Appendix: Zero minority coupling at the zone centre and the linear thickness law

The linear growth of the coherent conductance ratio with barrier thickness rests on the assumption that the minority interface factor vanishes at transverse wavevector k = 0. Here that assumption is dropped for a model (001) junction of bcc Co/MgO/Co.

Premises. The electrodes are identical, bias and temperature are low, and k is conserved. One evanescent state carries the current, with decay constant κ(k) = √(κ² + k²). Each transmission is the product of two interface factors and exp[−2κ(k)d], where d is the barrier thickness. To second order in k, 2κ(k)d = 2κd + dk²/κ. The k-independent part cancels in the conductance ratio, which leaves the weight exp(−k²/x) with x = κ/d.

Where the assumption enters

The majority factor is a constant a. The minority factor is taken as smooth at k = 0. The fourfold axis then removes its linear term and makes its quadratic term isotropic, so that through second order it reads

f(k) = c + bk², with b > 0 and c ≥ 0.

Symmetry under this rotation permits c. Setting c = 0 is a separate statement: minority electrons at the zone centre do not couple to the evanescent state. The model keeps this form of f for all k and integrates over the whole transverse plane.

With the normalised weight, the averages are ⟨k²⟩ = x and ⟨k⁴⟩ = 2x². Parallel alignment adds the majority–majority and minority–minority channels, and antiparallel alignment adds two mixed channels:

G_P ∝ a² + ⟨f²⟩ = a² + c² + 2bcx + 2b²x²
G_AP ∝ 2a⟨f⟩ = 2a(c + bx)

The common prefactor cancels in the ratio r = G_P/G_AP. For c = 0,

r₀ = (a² + 2b²x²)/(2abx),

which approaches ad/(2bκ) for thick barriers. This is the linear law.

The first correction

Differentiating r with respect to c at c = 0 gives

∂r/∂c = [2b²x² − (a² + 2b²x²)]/(2ab²x²) = −a/(2b²x²).

The minority–minority terms cancel, and to first order in c

r = r₀ − acd²/(2b²κ²).

The correction is negative and quadratic in d, so it grows faster than the law it corrects. At fixed c > 0 the full ratio saturates for d → ∞ at (a² + c²)/(2ac). The constant and quadratic parts of f contribute equally to G_AP at d = bκ/c.

Size in the model junction

For the barrier, take a two-band dispersion with the Fermi level assumed at midgap and an assumed effective mass of 0.4 free-electron masses, m. Then κ = √(mE_g/2)/ħ. The MgO gap E_g = 7.83 eV (compiled value, Miglio 2020) gives κ = 4.53 nm⁻¹. The interface factors are assumed: a = 1, b = 0.05 nm² and a small central coupling c = 0.01.

At d = 2 nm, r₀ = 4.53. The first-order correction is −0.389, or −8.60 % of r₀. The full expression gives r = 4.17, a change of −7.90 %.

At d = 4 nm, r₀ = 8.88 and the first-order correction is −1.56, four times as large for twice the thickness. The full expression gives r = 7.56.

The two parts of f contribute equally to G_AP at d = 22.7 nm, and the ratio saturates at 50.0. These values belong to the model with its assumed mass, Fermi level and interface factors.

The plot below shows r against d for c = 0 and, at c = 0.01, to first order and in full, with a = 1, b = 0.05 nm² and κ = 4.53 nm⁻¹ held fixed. The full ratio drops further and further below the nearly straight c = 0 curve as the barrier thickens. The first-order result overstates this drop: it passes through a maximum and turns down, while the full ratio is still rising.

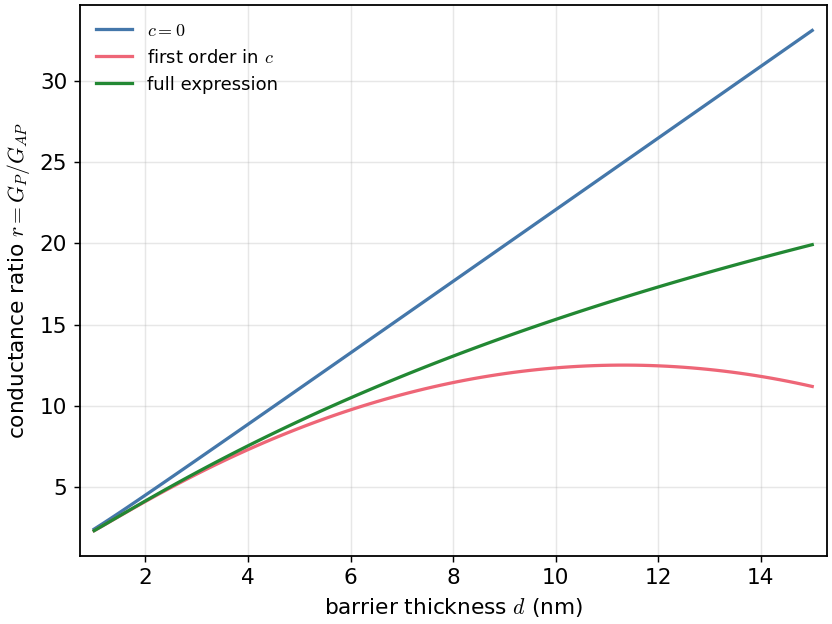

